# Bayesian stopping rule for multistart searches

## Statement

A multistart search draws starting structures at random and relaxes each to a local minimum. After $n$ relaxations it has found $w$ distinct minima. The rule of Boender and Rinnooy Kan infers from $n$ and $w$ how many minima exist and how much basin weight is still unseen.

**Premises**

1. The number $k$ of distinct minima that the search can reach is finite. Every relaxation ends in one of them, and repeated minima are recognised without error. For crystals, two structures count as the same minimum if they differ by a translation, a rotation, a reflection, an exchange of like atoms or another choice of cell vectors.
2. The starts are drawn independently from one fixed distribution. The basin weight $\theta_j$ is the probability that a start relaxes to minimum $j$, so that $\theta_j\ge 0$ and $\sum_{j=1}^k\theta_j=1$.
3. Each value $k=1,2,3,\dots$ has the same prior weight 1. This prior cannot be normalised; the posterior can, under the condition given below. For given $k$, the weights are uniformly distributed over the simplex $\sum_j\theta_j=1$, with density $(k-1)!$ in the variables $\theta_1,\dots,\theta_{k-1}$.
4. The structures and energies of the minima found carry no information on $k$ or on the weights. The data $D$ are therefore the pattern of coincidences: which relaxations ended in the same minimum.

Let $U$ be the total weight of the minima not yet found.

**Results.** For $n\ge w+2$ the posterior distribution of $k$ is

$$P(k\mid D)=\frac{(n-1)!\,(n-2)!}{w!\,(w-1)!\,(n-w-2)!}\;\frac{k!\,(k-1)!}{(k-w)!\,(n+k-1)!},\qquad k\ge w. \tag{1}$$

Its mean is finite for $n\ge w+3$:

$$E(k\mid D)=\frac{w(n-1)}{n-w-2}. \tag{2}$$

The expected unseen weight, which is also the probability that the next relaxation finds a new minimum, is for $n\ge w+2$

$$E(U\mid D)=\frac{w(w+1)}{n(n-1)}. \tag{3}$$

The probability that every minimum has been found is for $n\ge w+2$

$$P(k=w\mid D)=\frac{(n-1)!\,(n-2)!}{(n-w-2)!\,(n+w-1)!}. \tag{4}$$

**Stopping rules.** Let $\delta>0$ be the tolerated expected number of missing minima, and $0<\varepsilon<1$ the tolerated expected unseen weight. The search may stop when

$$n\ge w+2+\frac{w(w+1)}{\delta}\quad\text{(count rule)},\qquad n\ge\frac12+\sqrt{\frac14+\frac{w(w+1)}{\varepsilon}}\quad\text{(weight rule)}. \tag{5}$$

With $\delta=1/2$ the count rule reads $n\ge 2w^2+3w+2$.

## Proof

### Step 1: probability of the data for given $k$

Let the $w$ minima found have been reached $n_1,\dots,n_w$ times, with $n_i\ge1$ and $\sum_i n_i=n$. First label the $k$ minima and consider one definite sequence of outcomes in which minima $1,\dots,k$ occur $m_1,\dots,m_k$ times. For given weights its probability is $\prod_j\theta_j^{m_j}$, because the starts are independent. Dirichlet's integral over the simplex is

$$\int\prod_{j=1}^k\theta_j^{m_j}\,d\theta_1\cdots d\theta_{k-1}=\frac{\prod_j m_j!}{(n+k-1)!}. \tag{6}$$

For $k=1$ the simplex is a single point and both sides equal 1. Multiplying by the prior density $(k-1)!$ gives the probability of the sequence averaged over the weights.

The labels are not observed. The $w$ groups of coinciding relaxations can be assigned to $k$ labelled minima in $k!/(k-w)!$ ways. These assignments are mutually exclusive and equally probable, and unseen minima contribute factors $0!=1$. Hence

$$P(D\mid k)=\frac{k!}{(k-w)!}\,\frac{(k-1)!}{(n+k-1)!}\,\prod_{i=1}^w n_i!,\qquad k\ge w, \tag{7}$$

and $P(D\mid k)=0$ for $k<w$. The counts $n_i$ enter through a factor free of $k$, which cancels on normalisation. The posterior of $k$ thus depends on the data through $n$ and $w$ alone.

Stopping at a moment chosen from the data does not change this. If the decision after each relaxation is a function of the pattern so far, it multiplies (7) by 1 for patterns at which the search stops and by 0 for all others. Neither factor depends on $k$.

### Step 2: normalisation

By Bayes' theorem with equal prior weights, $P(k\mid D)$ is proportional to the part of (7) that depends on $k$. Its sum is

$$S(n,w)=\sum_{k=w}^\infty\frac{k!\,(k-1)!}{(k-w)!\,(n+k-1)!}.$$

The beta integral gives

$$\frac{(k-1)!}{(n+k-1)!}=\frac{1}{(n-1)!}\int_0^1t^{k-1}(1-t)^{n-1}\,dt. \tag{8}$$

Differentiating the geometric series $\sum_k t^k=1/(1-t)$ $w$ times, for $0\le t<1$, gives

$$\sum_{k=w}^\infty\frac{k!}{(k-w)!}\,t^{k-w}=\frac{w!}{(1-t)^{w+1}}. \tag{9}$$

All terms are non-negative, so by Tonelli's theorem sum and integral may be exchanged. Writing $t^{k-1}=t^{w-1}t^{k-w}$, one finds

$$S(n,w)=\frac{w!}{(n-1)!}\int_0^1t^{w-1}(1-t)^{n-w-2}\,dt=\frac{w!\,(w-1)!\,(n-w-2)!}{(n-1)!\,(n-2)!}. \tag{10}$$

The integral converges at $t=1$ if and only if $n-w-2>-1$, which for integers means $n\ge w+2$. Dividing the summand by $S(n,w)$ proves (1). Setting $k=w$ in (1) cancels $w!\,(w-1)!$ and proves (4).

### Step 3: mean number of minima

It is simplest to average $k+1$, because $(k+1)\,k!=(k+1)!$. Differentiating the geometric series $w+1$ times gives

$$\sum_{k=w}^\infty\frac{(k+1)!}{(k-w)!}\,t^{k-w}=\frac{(w+1)!}{(1-t)^{w+2}}.$$

With (8) and the same exchange of sum and integral,

$$\sum_{k=w}^\infty\frac{(k+1)!\,(k-1)!}{(k-w)!\,(n+k-1)!}=\frac{(w+1)!}{(n-1)!}\int_0^1t^{w-1}(1-t)^{n-w-3}dt=\frac{(w+1)!\,(w-1)!\,(n-w-3)!}{(n-1)!\,(n-3)!}.$$

This integral converges if and only if $n\ge w+3$. Division by (10) gives

$$E(k+1\mid D)=\frac{(w+1)(n-2)}{n-w-2}.$$

Subtracting 1 leaves the numerator $(w+1)(n-2)-(n-w-2)=w(n-1)$, which proves (2). At $n=w+2$ the posterior exists but its mean is infinite.

### Step 4: expected unseen weight

Fix $k$ and an assignment of the groups to labels. The posterior density of the weights is then proportional to $\prod_j\theta_j^{m_j}$. The mean of $\theta_j$ is a ratio of two integrals of type (6), the upper one with $m_j$ raised by 1:

$$E(\theta_j\mid k,D)=\frac{(m_j+1)!}{m_j!}\,\frac{(n+k-1)!}{(n+k)!}=\frac{m_j+1}{n+k}.$$

Each of the $k-w$ unseen minima has $m_j=0$, so for every assignment

$$E(U\mid k,D)=\frac{k-w}{n+k}. \tag{11}$$

Now average over $k$ with (1). The term $k=w$ vanishes. In the others, $(k-w)/(k-w)!=1/(k-w-1)!$ and $(n+k)(n+k-1)!=(n+k)!$, so

$$E(U\mid D)=\frac{1}{S(n,w)}\sum_{k=w+1}^\infty\frac{k!\,(k-1)!}{(k-w-1)!\,(n+k)!}=\frac{S(n+1,w+1)}{S(n,w)}.$$

Equation (10) supplies both sums:

$$\frac{S(n+1,w+1)}{S(n,w)}=\frac{(w+1)!\,w!\,(n-w-2)!}{n!\,(n-1)!}\cdot\frac{(n-1)!\,(n-2)!}{w!\,(w-1)!\,(n-w-2)!}=\frac{w(w+1)}{n(n-1)}.$$

This proves (3). For given weights, the next relaxation finds a new minimum with probability $U$. Averaged over the posterior, that probability is $E(U\mid D)$.

### Step 5: stopping rules

From (2), the expected number of missing minima is

$$E(k\mid D)-w=\frac{w\,[(n-1)-(n-w-2)]}{n-w-2}=\frac{w(w+1)}{n-w-2}. \tag{12}$$

Requiring this to be at most $\delta$ and solving for $n$ gives the count rule.

Requiring (3) to be at most $\varepsilon$ gives $n^2-n\ge w(w+1)/\varepsilon$. The positive root of the corresponding quadratic equation is the bound in the weight rule. Since $\varepsilon<1$, the condition implies $n(n-1)>w(w+1)$, hence $n\ge w+2$, so that (3) applies.

At fixed tolerances and for $w\to\infty$, the count rule requires a number of relaxations growing as $w^2/\delta$, the weight rule one growing as $w/\sqrt\varepsilon$. Both bounds increase with $w$, so each new minimum postpones the stop.

The count rule also bounds the chance of an incomplete list. Because $k-w$ is a non-negative integer, Markov's inequality gives $P(k>w\mid D)\le E(k-w\mid D)\le\delta$. If all reachable minima have been found, the lowest in energy is among them. Equation (4) is therefore a lower bound on the posterior probability that the lowest reachable minimum has been found. $\blacksquare$

## Numerical illustration: polymorphs of ZnO in small cells

Consider a model search for ZnO polymorphs in cells of four formula units, with random cell vectors and atomic positions, all relaxed at zero pressure. The counts are made up for this example: $n=$ 60 relaxations have given $w=$ 8 distinct minima. The chosen tolerances are $\delta=$ 0.5 and $\varepsilon=$ 0.01.

Equation (2) gives a posterior mean of 9.44 minima, so 1.44 are expected to be missing. By (3), the expected unseen weight is 0.0203, and by (4) the list is complete with probability 0.294. Neither tolerance is met, and the search continues.

The number $w$ of distinct minima found is varied in the plot, which shows the bounds (5) on $n$ for fixed $\delta=$ 0.5 and $\varepsilon=$ 0.01. The weight rule demands more relaxations up to $w=3$, the count rule from $w=4$ on, and the gap then widens as $w$ grows. The search so far, with $w=$ 8 and $n=$ 60, lies below both bounds.

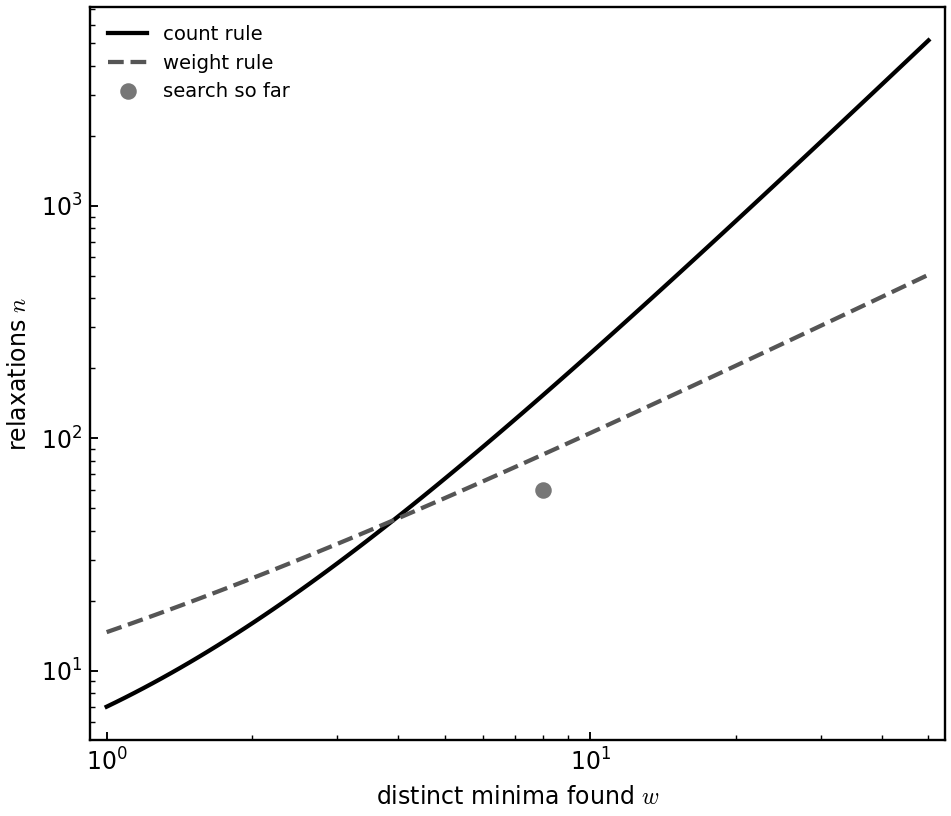

Suppose that the further relaxations find no new minimum. The weight rule is then first satisfied at $n=$ 86. At that point (12) still gives 0.947 missing minima, although their expected total weight is below 0.01. The count rule is first satisfied at $n=$ 154, after 94 relaxations beyond the original 60. The posterior mean is then 8.50 minima, and the probability that the list is complete has risen to 0.624.